# Short-circuit power of an unloaded symmetric inverter

Dear colleague,

While the input of a CMOS inverter moves from one rail to the other, both transistors can conduct at once, and charge then runs from the supply straight to ground. For an inverter with no load, two equally strong square-law transistors and linear input edges, the mean power lost in this way is

$$P=\frac{\beta}{12}\,(V-2V_T)^3\,\frac{\tau}{T}\quad (V>2V_T),\qquad P=0\quad (V\le 2V_T).$$

Here $V$ is the supply voltage, $V_T$ the threshold magnitude of both transistors, $\beta$ their gain factor, $\tau$ the full duration of one input edge from rail to rail, and $T$ the period. I derive this below from four premises.

## Premises

**The circuit.** The n-channel source is at ground and the p-channel source is at the constant voltage $V$. Both gates are at the input voltage $v$, and the two drains meet at the output, whose voltage $u$ lies between $0$ and $V$.

**No load and no stored charge.** Nothing is connected to the output, the output node has no capacitance, and the gates take no current. Whatever current enters the output node through the p-channel transistor therefore leaves it through the n-channel transistor at the same instant. I call this common current $i$; it is also the current drawn from the supply.

**The transistors.** Each channel current follows the instantaneous voltages. Let $g$ be the overdrive, meaning the gate-source voltage in magnitude minus $V_T$, and let $d\ge 0$ be the drain-source voltage in magnitude. With $V_T>0$, the current is

$$i=\begin{cases}0, & g\le 0,\\ \beta\left(g\,d-\tfrac12 d^2\right), & g>0,\ 0\le d\le g,\\ \tfrac12\beta g^2, & g>0,\ d\ge g.\end{cases}$$

The second line is the triode region and the third is saturation. The factor $\tfrac12$ in the third line fixes the convention for $\beta$. If you write the saturation current as $Kg^2$ instead, then $K=\beta/2$, and the prefactor $\beta/12$ becomes $K/6$.

**The input.** In each period $v$ rises linearly from $0$ to $V$ in a time $\tau$, rests at $V$, falls linearly to $0$ in a time $\tau$, and rests at $0$. Two edges must fit into one period, so $T\ge 2\tau$.

## When both transistors conduct

The two overdrives are

$$g_n=v-V_T,\qquad g_p=V-v-V_T.$$

Their sum does not depend on the input:

$$g_n+g_p=V-2V_T.$$

If $V\le 2V_T$, this sum is zero or negative, so at every input voltage at least one overdrive is zero or negative. The corresponding transistor is off. Because the two channels are in series, $i=0$ throughout the period, and the second part of the result follows.

From here on let $V>2V_T$. Both overdrives are positive when

$$V_T<v<V-V_T.$$

Outside this window one transistor is off and $i=0$. In particular, no current flows while the input rests at either rail.

The input sweeps through $V$ volts in the time $\tau$, and the window is $V-2V_T$ wide. Each edge therefore spends the time

$$t_w=\tau\,\frac{V-2V_T}{V}$$

inside it.

## Which transistor sets the current

Take the lower half of the window, $V_T<v<V/2$. There $g_n<g_p$, so the n-channel transistor has the smaller overdrive. I now show that it is saturated.

The square law never gives the n-channel transistor more than its saturation current, because in the triode region

$$g_n d-\tfrac12d^2=\tfrac12g_n^2-\tfrac12(g_n-d)^2\le\tfrac12 g_n^2 .$$

The common current therefore satisfies

$$i\le\tfrac12\beta g_n^2<\tfrac12\beta g_p^2 .$$

The p-channel transistor thus carries less than its own saturation current. It must be in the triode region, where its drain-source voltage satisfies $V-u<g_p$. Solving this inequality for $u$ gives

$$u>V-g_p=v+V_T>v-V_T=g_n .$$

The drain-source voltage of the n-channel transistor is $u$. It exceeds $g_n$, so this transistor is saturated, and

$$i=\tfrac12\beta\,(v-V_T)^2\qquad\left(V_T<v<\tfrac V2\right).$$

An output voltage that meets these conditions does exist. Setting the p-channel triode current equal to the n-channel saturation current gives, with $d_p=V-u$,

$$g_p d_p-\tfrac12 d_p^2=\tfrac12 g_n^2 .$$

The root of this quadratic below $g_p$ is

$$d_p=g_p-\sqrt{g_p^2-g_n^2}.$$

The difference of squares factorises as

$$g_p^2-g_n^2=(g_p-g_n)(g_p+g_n)=(V-2v)(V-2V_T),$$

and the output voltage becomes

$$u=v+V_T+\sqrt{(V-2v)(V-2V_T)} .$$

In the upper half of the window, $V/2<v<V-V_T$, the p-channel transistor has the smaller overdrive. The same argument with the two transistors exchanged shows that it is saturated:

$$i=\tfrac12\beta\,(V-v-V_T)^2\qquad\left(\tfrac V2<v<V-V_T\right).$$

At $v=V/2$ the overdrives are equal. Both transistors can then be saturated for any output voltage between $V/2-V_T$ and $V/2+V_T$, so the premises do not select one output voltage. The current is bounded, and an edge passes this input voltage at a single instant, so the point adds nothing to the charge. The jump of the output across this interval needs no charge either, since the node has no capacitance.

The current is thus set throughout by the transistor with the smaller overdrive. It rises as a parabola from zero at $v=V_T$, peaks at $v=V/2$, and falls as the mirrored parabola to zero at $v=V-V_T$. The peak value is

$$i_{\max}=\frac{\beta}{2}\left(\frac V2-V_T\right)^2=\frac{\beta}{8}(V-2V_T)^2 .$$

## Charge drawn during one edge

On the rising edge $v=Vt/\tau$, with time $t$ counted from the start of the edge. Hence $dt=(\tau/V)\,dv$. The charge drawn in the first half of the window is

$$\int i\,dt=\frac{\tau}{V}\int_{V_T}^{V/2}\frac{\beta}{2}(v-V_T)^2\,dv .$$

With $y=v-V_T$ the integral becomes

$$\frac{\beta\tau}{2V}\int_0^{V/2-V_T}y^2\,dy=\frac{\beta\tau}{6V}\left(\frac{V-2V_T}{2}\right)^3=\frac{\beta\tau}{48V}(V-2V_T)^3 .$$

The substitution $v\to V-v$ turns the second half of the window into the first, so the second half contributes the same charge. One rising edge therefore draws

$$q=\frac{\beta\tau}{24V}(V-2V_T)^3 .$$

On the falling edge the input passes through the same voltages at the same speed, in reverse order. The current depends on the instantaneous input voltage alone, so the falling edge draws the same charge $q$.

The peak current and the window time provide a check. A parabola that starts from its vertex has a mean of one third of its final value, so the charge must equal $i_{\max}t_w/3$:

$$\frac13\cdot\frac{\beta}{8}(V-2V_T)^2\cdot\tau\,\frac{V-2V_T}{V}=\frac{\beta\tau}{24V}(V-2V_T)^3=q .$$

## Energy and mean power

The supply voltage is constant, so the supply delivers the energy

$$E=Vq=\frac{\beta\tau}{24}(V-2V_T)^3$$

during each edge. The n-channel transistor dissipates $iu$ and the p-channel transistor $i(V-u)$. These add up to $iV$, so all the energy delivered becomes heat in the two channels.

One period contains two edges, and no current flows between them. The mean power is therefore

$$P=\frac{2E}{T}=\frac{\beta}{12}(V-2V_T)^3\,\frac{\tau}{T},$$

which is the stated result.

## What this means for your measurement

**Unequal edges.** The energy of an edge is proportional to its duration. If the rise takes $\tau_r$ and the fall $\tau_f$, with $\tau_r+\tau_f\le T$, adding the two edge energies gives

$$P=\frac{\beta}{24}(V-2V_T)^3\,\frac{\tau_r+\tau_f}{T}.$$

You can therefore use the mean of the two durations as $\tau$ in the original formula.

**An upper bound.** Since $\tau\le T/2$, the power cannot exceed $\beta(V-2V_T)^3/24$. It reaches this value when the input is a triangular wave with no rest at the rails.

**Where the heat goes.** Exchanging the two transistors and replacing $v$ by $V-v$ leaves $i$ unchanged and turns $u$ into $V-u$. The energy $\int iu\,dt$ dissipated in the n-channel transistor over one edge is therefore equal to $\int i(V-u)\,dt$, the energy dissipated in the p-channel transistor. Each transistor receives $E/2$ per edge. Within an edge the shares differ: in the lower half of the window $u>V/2$, so the n-channel transistor takes the larger part, and in the upper half the p-channel transistor does.

**Dependence on the supply.** Suppose you vary $V$ and let the input swing follow it, while $\beta$, $V_T$, $\tau$ and $T$ stay fixed. For $V>2V_T$ the logarithmic slope is

$$\frac{d\ln P}{d\ln V}=\frac{3V}{V-2V_T}.$$

It is larger than 3, because the voltage that enters the cube is $V-2V_T$ and not $V$.

**Reading off the threshold.** Under the same conditions, the cube root of the power is linear in the supply voltage:

$$P^{1/3}=s\,(V-2V_T),\qquad s=\left(\frac{\beta\tau}{12T}\right)^{1/3}.$$

Multiply the mean supply current by $V$ to obtain $P$, and take its cube root. Let $c_1$ and $c_2$ be the cube roots at two different supply voltages $V_1$ and $V_2$, both above $2V_T$. Subtracting the two linear relations gives $s=(c_2-c_1)/(V_2-V_1)$, and eliminating $s$ gives

$$2V_T=\frac{c_2V_1-c_1V_2}{c_2-c_1}.$$

The slope then yields $\beta\tau/T=12s^3$. To obtain $\beta$ itself you also need the ratio $\tau/T$.

## A clock buffer in numbers

Take a model clock buffer at $V=$ 3.3 V with thresholds $V_T=$ 0.6 V, switching at 100 MHz. I assume a gain factor $\beta=$ 2 mA/V² for both transistors and an edge duration $\tau=$ 0.5 ns. The output is unloaded, as in the derivation.

The period is $T=$ 10 ns, so the two edges fit into it. The voltage that enters the cube is $V-2V_T=$ 2.10 V, which is positive, so both transistors conduct during part of each edge. The steps of the derivation then give:

| Quantity | Formula | Value |
|---|---|---|
| Time in the window, per edge | $t_w=\tau(V-2V_T)/V$ | 0.318 ns |
| Peak current | $i_{\max}=\beta(V-2V_T)^2/8$ | 1.10 mA |
| Charge per edge | $q=i_{\max}t_w/3$ | 0.117 pC |
| Energy per edge | $E=Vq$ | 0.386 pJ |
| Mean power | $P=2E/T$ | 77.2 µW |

At this operating point the logarithmic slope of the power with supply voltage is 4.71. In the model, the short-circuit power vanishes once the supply is lowered to $2V_T=$ 1.20 V.

How does the short-circuit power fall as the supply is lowered, and how much does the threshold matter? The plot shows $P$ against $V$ for three values of $V_T$, with $\beta=$ 2 mA/V², $\tau=$ 0.5 ns and $T=$ 10 ns held fixed and the input swing following the supply. Each curve rises from zero at its own $2V_T$, and wherever both transistors can conduct, a lower threshold gives a larger power at the same supply voltage.

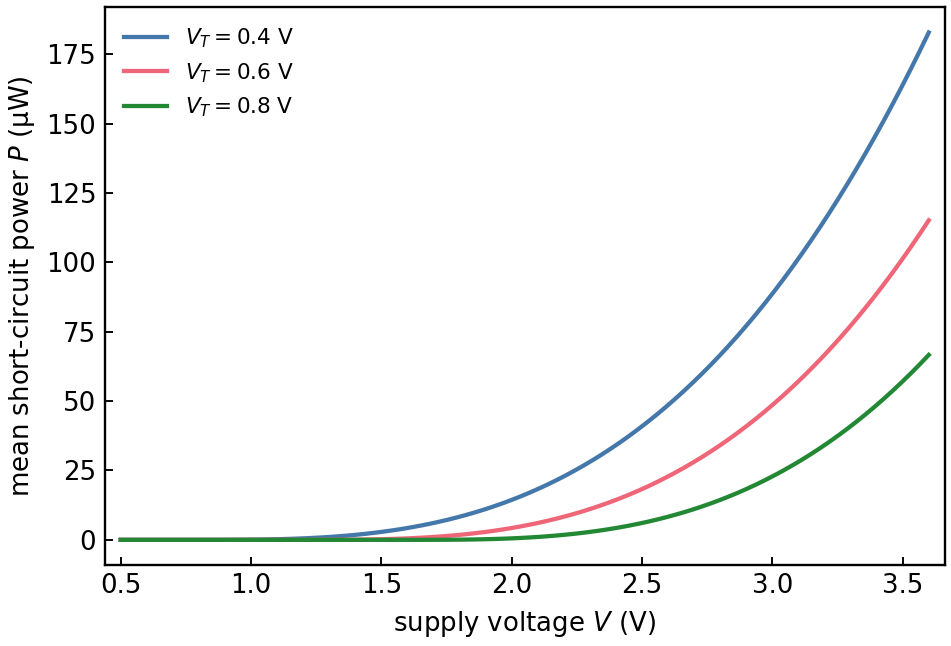

